\section*{Tie lines in M--Si--O: silicide and SiO$_2$ against metal oxide and Si}

\textbf{Question.} A metal silicide MSi$_x$, a metal oxide MO$_y$, Si and SiO$_2$ compete at fixed temperature and pressure. Which pair coexists: MSi$_x$ with SiO$_2$, or MO$_y$ with Si?

\textbf{Premises.}
\begin{itemize}
\item The phase list is M, Si, O$_2$, MO$_y$, MSi$_x$, SiO$_2$. The solids are stoichiometric.
\item $G_{\mathrm{ox}}$, $G_{\mathrm{sil}}$, $G_{\mathrm{q}}$ are the free energies of formation of MO$_y$, MSi$_x$, SiO$_2$ per mole of formula units. The elements M, Si and $\tfrac12$O$_2$ at the chosen temperature and pressure have zero free energy.
\item All three formation energies are negative.
\end{itemize}

\textbf{Model.} Two metals, M and N, have the formula pattern of CoO and CoSi$_2$, so $y=1$ and $x=2$. The energies are assumed, and the results belong to the model, not to cobalt:
\begin{itemize}
\item SiO$_2$: assumed $G_{\mathrm{q}}=-730\,\mathrm{kJ/mol}$.
\item MSi$_2$ and NSi$_2$: assumed $G_{\mathrm{sil}}=-95\,\mathrm{kJ/mol}$ for both.
\item MO: assumed $G_{\mathrm{ox}}=-170\,\mathrm{kJ/mol}$.
\item NO (the monoxide of metal N): assumed $G_{\mathrm{ox}}=-420\,\mathrm{kJ/mol}$.
\end{itemize}

\subsection*{1. Wrong attempt}

\emph{This argument is wrong, and so is its answer for N.}

Silicon and the metal compete for oxygen. Compare the two oxides at equal oxygen content:
\begin{equation}
\Delta G_{\mathrm{w}}=\frac{y}{2}\,G_{\mathrm{q}}-G_{\mathrm{ox}} .
\label{eq:wrong}
\end{equation}
If $\Delta G_{\mathrm{w}}<0$, silicon takes the oxygen and the silicide coexists with SiO$_2$. If $\Delta G_{\mathrm{w}}>0$, the metal keeps the oxygen and its oxide coexists with Si.
\begin{itemize}
\item M: $\Delta G_{\mathrm{w}}=-195\,\mathrm{kJ/mol}$, hence MSi$_2$--SiO$_2$.
\item N: $\Delta G_{\mathrm{w}}=55\,\mathrm{kJ/mol}$, hence NO--Si.
\item The verdict switches at $G_{\mathrm{ox}}=-365\,\mathrm{kJ/mol}$.
\end{itemize}

\subsection*{2. Symptom}

Test the verdict for N with a fixed set of atoms: one N, one O and $\tfrac52$ Si, counted in moles. Two mixtures contain exactly these atoms:
\begin{itemize}
\item NO $+\ \tfrac52$ Si, with free energy $-420\,\mathrm{kJ}$;
\item NSi$_2$ $+\ \tfrac12$ SiO$_2$, with free energy $G_{\mathrm{sil}}+\tfrac12G_{\mathrm{q}}$, which is $-460\,\mathrm{kJ}$.
\end{itemize}
The pair declared stable lies $40\,\mathrm{kJ}$ above the other. It cannot be the equilibrium state.

\subsection*{3. Faulty line}

The fault is equation~\eqref{eq:wrong}. Its right-hand side is the free energy change of
\begin{equation}
\mathrm{MO}_y+\frac{y}{2}\,\mathrm{Si}\;\rightarrow\;\mathrm{M}+\frac{y}{2}\,\mathrm{SiO_2}.
\label{eq:free}
\end{equation}
The product here is free metal, whereas the question concerns the silicide. The missing step is
\begin{equation}
\mathrm{M}+x\,\mathrm{Si}\;\rightarrow\;\mathrm{MSi}_x ,\qquad \Delta G=G_{\mathrm{sil}} .
\label{eq:sil}
\end{equation}

\subsection*{4. Mended derivation}

\textbf{Reaction.} Add \eqref{eq:free} and \eqref{eq:sil}:
\begin{equation}
\mathrm{MO}_y+\left(x+\frac{y}{2}\right)\mathrm{Si}\;\rightarrow\;\mathrm{MSi}_x+\frac{y}{2}\,\mathrm{SiO_2},
\end{equation}
\begin{equation}
\Delta G=G_{\mathrm{sil}}+\frac{y}{2}\,G_{\mathrm{q}}-G_{\mathrm{ox}}
=\Delta G_{\mathrm{w}}+G_{\mathrm{sil}} .
\label{eq:right}
\end{equation}

\textbf{Equilibrium condition.} Let $\mu_{\mathrm M},\mu_{\mathrm{Si}},\mu_{\mathrm O}$ be the chemical potentials per mole of atoms, from the same zero. A set of phases coexists if potentials exist for which each phase in the set satisfies $G=\sum_i n_i\mu_i$ and each other phase on the list satisfies $G\ge\sum_i n_i\mu_i$. Here $n_i$ counts the atoms in the formula.

\textbf{Tie line MSi$_x$--SiO$_2$.} The two equalities give
\begin{equation}
\mu_{\mathrm M}=G_{\mathrm{sil}}-x\mu_{\mathrm{Si}},\qquad
\mu_{\mathrm O}=\frac{G_{\mathrm{q}}-\mu_{\mathrm{Si}}}{2}.
\label{eq:mu}
\end{equation}
The condition for MO$_y$, $\mu_{\mathrm M}+y\mu_{\mathrm O}\le G_{\mathrm{ox}}$, becomes
\begin{equation}
\Delta G\le\left(x+\frac{y}{2}\right)\mu_{\mathrm{Si}} .
\label{eq:window}
\end{equation}
The condition for Si is $\mu_{\mathrm{Si}}\le0$, so $\Delta G\le0$ is necessary. It is also sufficient: at $\mu_{\mathrm{Si}}=0$ the potentials are $\mu_{\mathrm M}=G_{\mathrm{sil}}<0$ and $\mu_{\mathrm O}=G_{\mathrm{q}}/2<0$, so the conditions for M and O$_2$ hold too.

\textbf{Tie line MO$_y$--Si.} Now $\mu_{\mathrm{Si}}=0$ and $\mu_{\mathrm M}+y\mu_{\mathrm O}=G_{\mathrm{ox}}$. The silicide and SiO$_2$ require $\mu_{\mathrm M}\le G_{\mathrm{sil}}$ and $\mu_{\mathrm O}\le G_{\mathrm{q}}/2$. Add the first to $y$ times the second:
\begin{equation}
G_{\mathrm{ox}}\le G_{\mathrm{sil}}+\frac{y}{2}\,G_{\mathrm{q}}
\quad\Longleftrightarrow\quad \Delta G\ge0 .
\end{equation}
This is sufficient as well: $\mu_{\mathrm M}=G_{\mathrm{sil}}-\Delta G$ and $\mu_{\mathrm O}=G_{\mathrm{q}}/2$ meet every condition.

\textbf{Result.}
\begin{itemize}
\item $\Delta G<0$: tie line MSi$_x$--SiO$_2$, and none between MO$_y$ and Si.
\item $\Delta G>0$: tie line MO$_y$--Si, and none between MSi$_x$ and SiO$_2$.
\item $\Delta G=0$: all four phases can coexist at the chosen temperature and pressure.
\end{itemize}

\subsection*{5. Size of the error}

Energies in kJ/mol, per mole of metal oxide consumed:

\begin{center}
\begin{tabular}{lrrl}
Metal & $\Delta G_{\mathrm{w}}$ & $\Delta G$ & Correct tie line\\
\hline
M & $-195$ & $-290$ & MSi$_2$--SiO$_2$\\
N & $55$ & $-40$ & NSi$_2$--SiO$_2$
\end{tabular}
\end{center}

By \eqref{eq:right} the error is
\begin{equation}
\Delta G_{\mathrm{w}}-\Delta G=-G_{\mathrm{sil}}=95\,\mathrm{kJ/mol}.
\end{equation}

\begin{itemize}
\item \textbf{M.} The verdict survives, because a negative $G_{\mathrm{sil}}$ makes a negative $\Delta G_{\mathrm{w}}$ more negative. The magnitude of the driving force is too small by $32.8$ percent of its correct value.
\item \textbf{N.} The sign changes, and with it the tie line.
\item \textbf{Switch.} The correct value is $G_{\mathrm{ox}}=G_{\mathrm{sil}}+\tfrac12G_{\mathrm{q}}$, or $-460\,\mathrm{kJ/mol}$, instead of $-365\,\mathrm{kJ/mol}$. With the same silicide energy, every monoxide between these two values is misjudged.
\end{itemize}

For general $x$ and $y$ the two criteria give opposite signs when
\begin{equation}
0<\Delta G_{\mathrm{w}}<-G_{\mathrm{sil}} .
\end{equation}

The plot below shows both criteria for a monoxide against $G_{\mathrm{ox}}$, with $G_{\mathrm{sil}}=-95\,\mathrm{kJ/mol}$ and $G_{\mathrm{q}}=-730\,\mathrm{kJ/mol}$ held fixed. Between the two zero crossings the criteria have opposite signs, and N lies in this interval. M lies to the right of it, where both are negative.

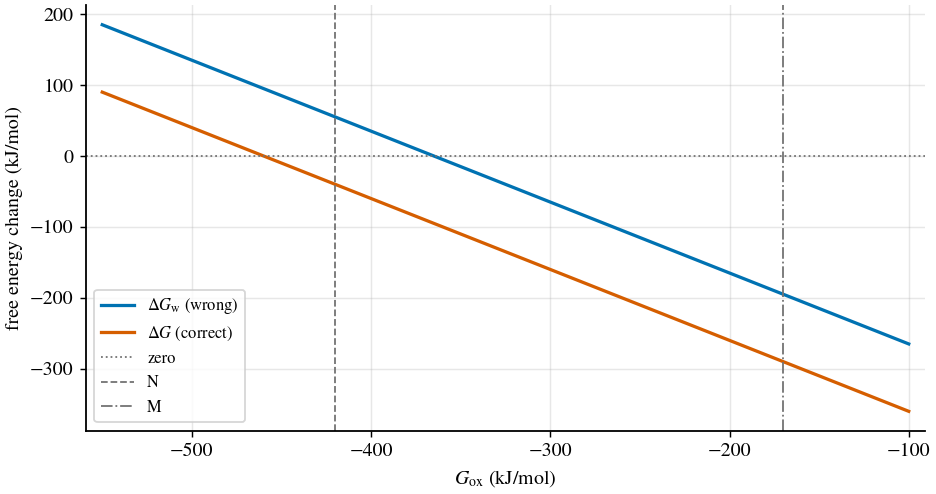

\textbf{Reach of the correct tie lines.} Lower $\mu_{\mathrm{Si}}$ from zero along \eqref{eq:mu}. The tie line ends when a third phase reaches equality.
\begin{itemize}
\item M: free metal appears first, where $\mu_{\mathrm M}=0$. This gives $\mu_{\mathrm{Si}}=G_{\mathrm{sil}}/2=-47.5\,\mathrm{kJ/mol}$.
\item N: the oxide NO appears first, where \eqref{eq:window} becomes an equality. This gives $\mu_{\mathrm{Si}}=\tfrac25\Delta G=-16\,\mathrm{kJ/mol}$.
\end{itemize}
In N, the silicide and SiO$_2$ therefore coexist with Si at one end of the range and with NO at the other. Equality of all four phases would require this range to shrink to zero, which happens at $\Delta G=0$.